\section*{Impedance change of a circular coil above a conducting sheet}

\subsection*{Statement}

A circular filament of radius \(a\) carries the current \(I e^{i\omega t}\), with \(\omega>0\). It lies at height \(h>0\) above an infinite, uniform, nonmagnetic sheet of sheet resistance \(R_s\), parallel to the sheet. The impedance with the sheet present, minus the impedance of the same coil without it, is
\begin{equation}
\Delta Z=-i\omega\pi\mu_0a^2\int_0^\infty J_1(ka)^2e^{-2kh}\,
\frac{i\omega\mu_0}{i\omega\mu_0+2kR_s}\,dk .
\label{eq:main}
\end{equation}
Here \(J_1\) is the Bessel function of the first kind and \(k\) is the radial wavenumber. Phasors are peak amplitudes, and an inductance \(L\) has the impedance \(+i\omega L\). The fields are quasistatic: displacement current is left out.

With \(x=ka\), \(\eta=h/a\) and
\begin{equation}
\beta=\frac{\omega\mu_0a}{2R_s},
\label{eq:beta}
\end{equation}
the real and imaginary parts of \(\Delta Z=\Delta R+i\,\Delta X\) are
\begin{equation}
\Delta R=\pi\omega\mu_0a\int_0^\infty J_1(x)^2e^{-2\eta x}\frac{\beta x}{x^2+\beta^2}\,dx,
\label{eq:R}
\end{equation}
\begin{equation}
\Delta X=-\pi\omega\mu_0a\int_0^\infty J_1(x)^2e^{-2\eta x}\frac{\beta^2}{x^2+\beta^2}\,dx .
\label{eq:X}
\end{equation}
Both integrands are nonnegative. The sheet therefore adds resistance to the coil and lowers its inductance.

\subsection*{Consequences for sheet-resistance readings}

\paragraph{Resistive limit.} For \(\beta\to0\) at fixed \(\eta\), the fraction in \eqref{eq:R} tends to \(\beta/x\), and
\begin{equation}
\Delta R\to\frac{\pi\omega^2\mu_0^2a^2}{2R_s}\,G(\eta),\qquad
G(\eta)=\int_0^\infty J_1(x)^2e^{-2\eta x}\,\frac{dx}{x}.
\label{eq:low}
\end{equation}
The added resistance is then proportional to the sheet conductance \(1/R_s\). In the same limit \(\Delta X\) is proportional to \(1/R_s^2\).

\paragraph{Apparent sheet resistance.} Solving \eqref{eq:low} for \(R_s\) at a finite \(\beta\) gives
\begin{equation}
R_{\mathrm{app}}=\frac{\pi\omega^2\mu_0^2a^2G(\eta)}{2\,\Delta R}.
\label{eq:app}
\end{equation}
Since \(x/(x^2+\beta^2)<1/x\), this value exceeds \(R_s\). The ratio \(R_{\mathrm{app}}/R_s\) grows with \(\beta\), because \(x/(x^2+\beta^2)\) falls with \(\beta\) at every \(x>0\).

\paragraph{Inversion.} At fixed frequency and geometry, \(\Delta R\) tends to zero for both \(\beta\to0\) and \(\beta\to\infty\). By continuity, each positive value below its maximum belongs to at least two sheet resistances. The fraction \(\beta^2/(x^2+\beta^2)\) rises strictly with \(\beta\), so \(\Delta X\) fixes \(R_s\) uniquely.

The ambiguity of \(\Delta R\) and the uniqueness of \(\Delta X\) appear when \(\Delta R\) and \(-\Delta X\), both divided by \(\pi\omega\mu_0a\), are plotted against \(\beta\) at fixed frequency and \(\eta=\) 0.5. The horizontal line marks one value of the scaled \(\Delta R\), 0.0303, and meets the \(\Delta R\) curve on both sides of its maximum, whereas \(-\Delta X\) rises throughout.

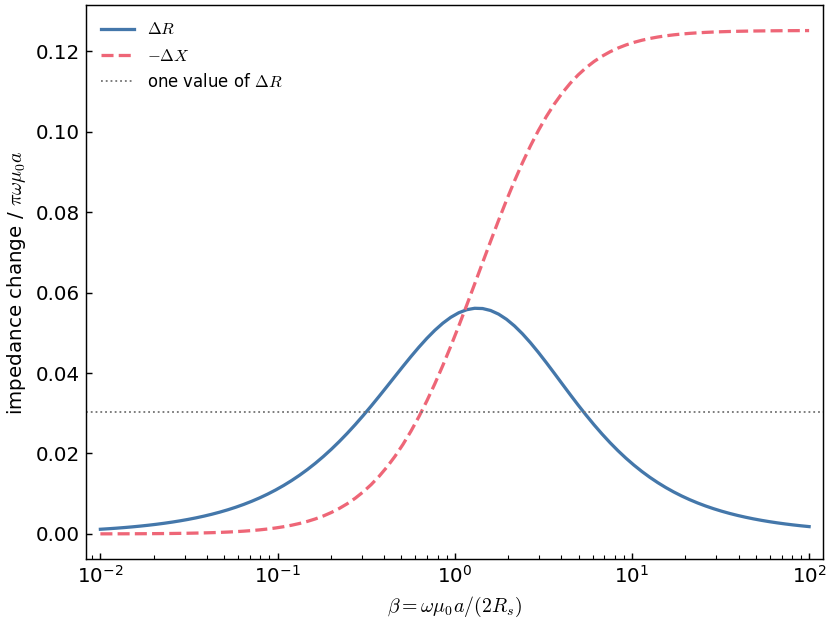

\paragraph{Perfectly conducting limit.} For \(R_s\to0\), \(\Delta Z\to-i\omega M(2h)\), where
\begin{equation}
M(d)=\pi\mu_0a^2\int_0^\infty J_1(ka)^2e^{-kd}\,dk
\label{eq:M}
\end{equation}
is the mutual inductance of two equal coaxial loops at axial distance \(d\), as Derivation B shows.

\subsection*{Worked example: a model metal film}

A coil of radius 1 mm at height 0.5 mm works at 10 MHz. The film is a model metal with an assumed resistivity \(\rho\) of 100 n\(\Omega\,\)m, the same at each thickness \(t\), so that \(R_s=\rho/t\). Equations \eqref{eq:beta}, \eqref{eq:R}, \eqref{eq:X} and \eqref{eq:app} give:

\begin{center}
\begin{tabular}{rrrrrr}
\(t\) (nm) & \(R_s\) (\(\Omega\)) & \(\beta\) & \(\Delta R\) (m\(\Omega\)) & \(\Delta X\) (m\(\Omega\)) & \(R_{\mathrm{app}}\) (\(\Omega\))\\
\hline
50 & 2.000 & 0.0197 & 0.567 & −0.0174 & 2.005\\
200 & 0.5000 & 0.0790 & 2.22 & −0.249 & 0.5131\\
800 & 0.1250 & 0.316 & 7.51 & −2.75 & 0.1514
\end{tabular}
\end{center}

The resistive formula overestimates the sheet resistance by 0.27\% for the thinnest film and by 21\% for the thickest. These numbers belong to the model film.

\subsection*{Derivation A: radial modes at fixed frequency}

\paragraph{Field equation.} Put the sheet at \(z=0\) and the loop at \(z=h\), \(r=a\). By axial symmetry the currents are azimuthal and accumulate no charge. The vector potential has the single component \(A(r,z)\), and the azimuthal electric field is \(E=-i\omega A\). Away from the currents,
\begin{equation}
\frac{\partial^2A}{\partial r^2}+\frac1r\frac{\partial A}{\partial r}-\frac{A}{r^2}+\frac{\partial^2A}{\partial z^2}=0 .
\label{eq:lap}
\end{equation}
Its solutions regular on the axis include \(J_1(kr)e^{\pm kz}\). Across a plane carrying the azimuthal surface current density \(K\), \(A\) is continuous. The radial flux density is \(-\partial A/\partial z\), so Amp\`ere's law gives
\begin{equation}
\left[\frac{\partial A}{\partial z}\right]_{-}^{+}=-\mu_0K .
\label{eq:jump}
\end{equation}

\paragraph{Field of the loop.} The loop is the surface current \(I\delta(r-a)\) in the plane \(z=h\). The closure relation of the Hankel transform is
\begin{equation}
\delta(r-a)=a\int_0^\infty kJ_1(ka)J_1(kr)\,dk .
\end{equation}
A mode \(\alpha(k)J_1(kr)e^{-k|z-h|}\) has the slope jump \(-2k\alpha J_1(kr)\). Equation \eqref{eq:jump} then requires \(2k\alpha=\mu_0Ia\,kJ_1(ka)\), hence
\begin{equation}
A_0=\frac{\mu_0Ia}{2}\int_0^\infty J_1(ka)J_1(kr)e^{-k|z-h|}\,dk .
\label{eq:A0}
\end{equation}

\paragraph{Reflection by the sheet.} Near the sheet, each incident mode varies as \(e^{kz}\). Write the total mode as \(e^{kz}+\Gamma e^{-kz}\) for \(0<z<h\) and as \(Te^{kz}\) for \(z<0\). Continuity gives \(T=1+\Gamma\). Ohm's law in the sheet is \(K=E/R_s=-i\omega A/R_s\), so \eqref{eq:jump} becomes
\begin{equation}
k(1-\Gamma)-kT=\frac{i\omega\mu_0}{R_s}T .
\end{equation}
Elimination of \(T\) leaves \(-2k\Gamma=(i\omega\mu_0/R_s)(1+\Gamma)\), and
\begin{equation}
\Gamma(k)=-\frac{i\omega\mu_0}{i\omega\mu_0+2kR_s}.
\label{eq:gamma}
\end{equation}

\paragraph{Voltage at the coil.} The incident mode has the amplitude \(e^{-kh}\) at the sheet, and the reflected mode decays by another factor \(e^{-kh}\) on its way to the loop. The potential due to the sheet at the loop is
\begin{equation}
A_s(a,h)=\frac{\mu_0Ia}{2}\int_0^\infty J_1(ka)^2e^{-2kh}\Gamma(k)\,dk .
\end{equation}
The added flux is \(2\pi aA_s(a,h)\), and the added terminal voltage is \(i\omega\) times this flux. Division by \(I\) gives
\begin{equation}
\Delta Z=i\omega\pi\mu_0a^2\int_0^\infty J_1(ka)^2e^{-2kh}\Gamma(k)\,dk .
\end{equation}
Inserting \eqref{eq:gamma} yields \eqref{eq:main}.

\paragraph{Energy check.} Write the sheet current as \(K(r)=\int_0^\infty\kappa(k)J_1(kr)\,dk\). Its modal amplitude is
\begin{equation}
\kappa=-\frac{i\omega}{R_s}\,\frac{\mu_0Ia}{2}\,J_1(ka)e^{-kh}(1+\Gamma).
\end{equation}
The Parseval relation for the Hankel transform gives \(\int_0^\infty|K|^2r\,dr=\int_0^\infty|\kappa|^2k^{-1}\,dk\). The mean heat production \(P=\pi R_s\int_0^\infty|K|^2r\,dr\) is therefore
\begin{equation}
P=\frac{|I|^2}{2}\,\pi a^2\int_0^\infty J_1(ka)^2e^{-2kh}\,
\frac{\omega^2\mu_0^2|1+\Gamma|^2}{2kR_s}\,dk .
\end{equation}
From \eqref{eq:gamma}, \(\omega^2\mu_0^2|1+\Gamma|^2/(2kR_s)=\mathrm{Re}(i\omega\mu_0\Gamma)\). Thus \(P=|I|^2\Delta R/2\): the added coil resistance accounts for the heat in the sheet.

\subsection*{Derivation B: receding images in time}

\paragraph{Boundary condition.} Let \(A_0(r,z,t)\) now be the potential of the loop and \(A_s(r,z,t)\) that of the sheet current. The latter is even in \(z\), so \eqref{eq:jump} gives \(\mu_0K=-2\,\partial A_s/\partial z\) at \(z=0^+\). With \(R_sK=-\partial(A_0+A_s)/\partial t\),
\begin{equation}
\frac{\partial A_s}{\partial t}-v\frac{\partial A_s}{\partial z}
=-\frac{\partial A_0}{\partial t}\quad(z=0^+),\qquad
v=\frac{2R_s}{\mu_0}.
\label{eq:bc}
\end{equation}

\paragraph{Response to a current step.} Let the loop current jump from zero to \(I\) at \(t=0\). Denote by \(I F(r,s)\) the potential of a loop current \(I\) at axial distance \(s\) from its plane. Integration of \eqref{eq:bc} over a vanishing interval around \(t=0\), with \(\partial A_s/\partial z\) bounded, gives \(A_s=-IF(r,h)\) on the sheet just after the step. For \(t>0\) the right side of \eqref{eq:bc} is zero. Both conditions are met by
\begin{equation}
A_s(r,z,t)=-I\,F(r,\,z+h+vt)\qquad(z\ge0,\ t>0).
\label{eq:image}
\end{equation}
This is the field of a loop with current \(-I\) at \(z=-h-vt\). Its source lies below the sheet, so it satisfies \eqref{eq:lap} throughout \(z>0\).

The solution is unique among fields that are regular on the axis and vanish at infinity. Let \(u\) be the difference of two solutions. Then \(\partial u/\partial t-v\,\partial u/\partial z\) obeys \eqref{eq:lap} in \(z>0\) and vanishes at \(z=0\) and at infinity, so it is zero throughout. Hence \(u(r,z,t)=u(r,z+vt,0^+)\). The initial difference also obeys \eqref{eq:lap} and vanishes on the same boundaries, so \(u=0\).

\paragraph{From steps to a sinusoid.} The image is at distance \(2h+vt\) from the coil and contributes the flux \(-I M(2h+vt)\). A general current \(I(t)\) is a superposition of steps, and by linearity
\begin{equation}
\Phi_s(t)=-\int_0^\infty\dot I(t-\tau)\,M(2h+v\tau)\,d\tau .
\end{equation}
For a current \(Ie^{i\omega t}\), differentiation supplies one factor \(i\omega\), and the induced voltage \(d\Phi_s/dt\) supplies another. Therefore
\begin{equation}
\Delta Z=\omega^2\int_0^\infty e^{-i\omega\tau}M(2h+v\tau)\,d\tau .
\label{eq:time}
\end{equation}

\paragraph{Mutual inductance.} Neumann's formula for two equal coaxial loops, with \(\varphi\) the angle between their line elements, reads
\begin{equation}
M(d)=\frac{\mu_0a^2}{2}\int_0^{2\pi}\frac{\cos\varphi\,d\varphi}{\sqrt{d^2+4a^2\sin^2(\varphi/2)}} .
\label{eq:neumann}
\end{equation}
Insert, with \(R_\perp=2a\sin(\varphi/2)\),
\begin{equation}
\frac1{\sqrt{d^2+R_\perp^2}}=\int_0^\infty e^{-kd}J_0(kR_\perp)\,dk .
\end{equation}
Neumann's addition theorem states
\begin{equation}
J_0\!\left(2ka\sin\frac{\varphi}{2}\right)=J_0(ka)^2+2\sum_{n=1}^{\infty}J_n(ka)^2\cos n\varphi .
\end{equation}
Multiplication by \(\cos\varphi\) and integration over a full turn select \(n=1\) and give \(2\pi J_1(ka)^2\). This turns \eqref{eq:neumann} into \eqref{eq:M}.

\paragraph{Time integral.} Since \(|J_1(ka)|\le ka/2\), equation \eqref{eq:M} gives \(M(d)\le\pi\mu_0a^4/(2d^3)\). The double integral obtained from \eqref{eq:time} and \eqref{eq:M} converges absolutely, and the integrations may be exchanged:
\begin{equation}
\Delta Z=\omega^2\pi\mu_0a^2\int_0^\infty J_1(ka)^2e^{-2kh}
\left[\int_0^\infty e^{-(i\omega+kv)\tau}d\tau\right]dk .
\end{equation}
The bracket equals \(1/(i\omega+kv)\). With \(\omega^2=-i\omega\cdot i\omega\) and \(v=2R_s/\mu_0\),
\begin{equation}
\frac{\omega^2}{i\omega+kv}=-i\omega\,\frac{i\omega\mu_0}{i\omega\mu_0+2kR_s},
\end{equation}
which is again \eqref{eq:main}.

\subsection*{What each route assumes}

\paragraph{Both routes.} The fields are quasistatic and the permeability is \(\mu_0\) everywhere. The coil is a filament with the same current around its circumference. The sheet is infinite, flat, uniform and isotropic, with a local linear Ohm's law. Its electric field is uniform through its thickness, so that the current can be placed in one plane.

\paragraph{Derivation A.} The current has been sinusoidal long enough for a steady state, and the fields admit a Hankel representation. Ohm's law enters at the single frequency \(\omega\). The algebra leading to \eqref{eq:main} therefore also holds with a complex sheet impedance \(Z_s(\omega)\) of positive real part in place of \(R_s\). The separation \eqref{eq:R}--\eqref{eq:X} and the energy check use a real \(R_s\).

\paragraph{Derivation B.} Ohm's law holds at each instant with a constant real \(R_s>0\), and the sheet carries no current before the step. The system is linear and does not change with time, which permits the superposition of steps. The fields vanish at infinity, which makes the image solution unique.

\paragraph{The thin-sheet premise in the example.} For a film of finite thickness \(t\) with its upper face at \(z=0\), a mode inside the film obeys \(\partial^2A/\partial z^2=q^2A\), where \(q^2=k^2+i\omega\mu_0/\rho\). The field below varies as \(e^{kz}\), so the mode inside is proportional to \(\cosh q(z+t)+(k/q)\sinh q(z+t)\). Matching \(A\) and its slope at the upper face gives
\begin{equation}
\Gamma_t=\frac{(k^2-q^2)\tanh qt}{2kq+(k^2+q^2)\tanh qt}.
\end{equation}
For \(t\to0\) at fixed \(R_s=\rho/t\), one has \(qt\to0\) and \(q^2t\to i\omega\mu_0/R_s\), and \(\Gamma_t\) tends to \eqref{eq:gamma}. For the thickest model film at \(k=1/a\), the relative difference \(|\Gamma_t/\Gamma-1|\) is 0.078\%.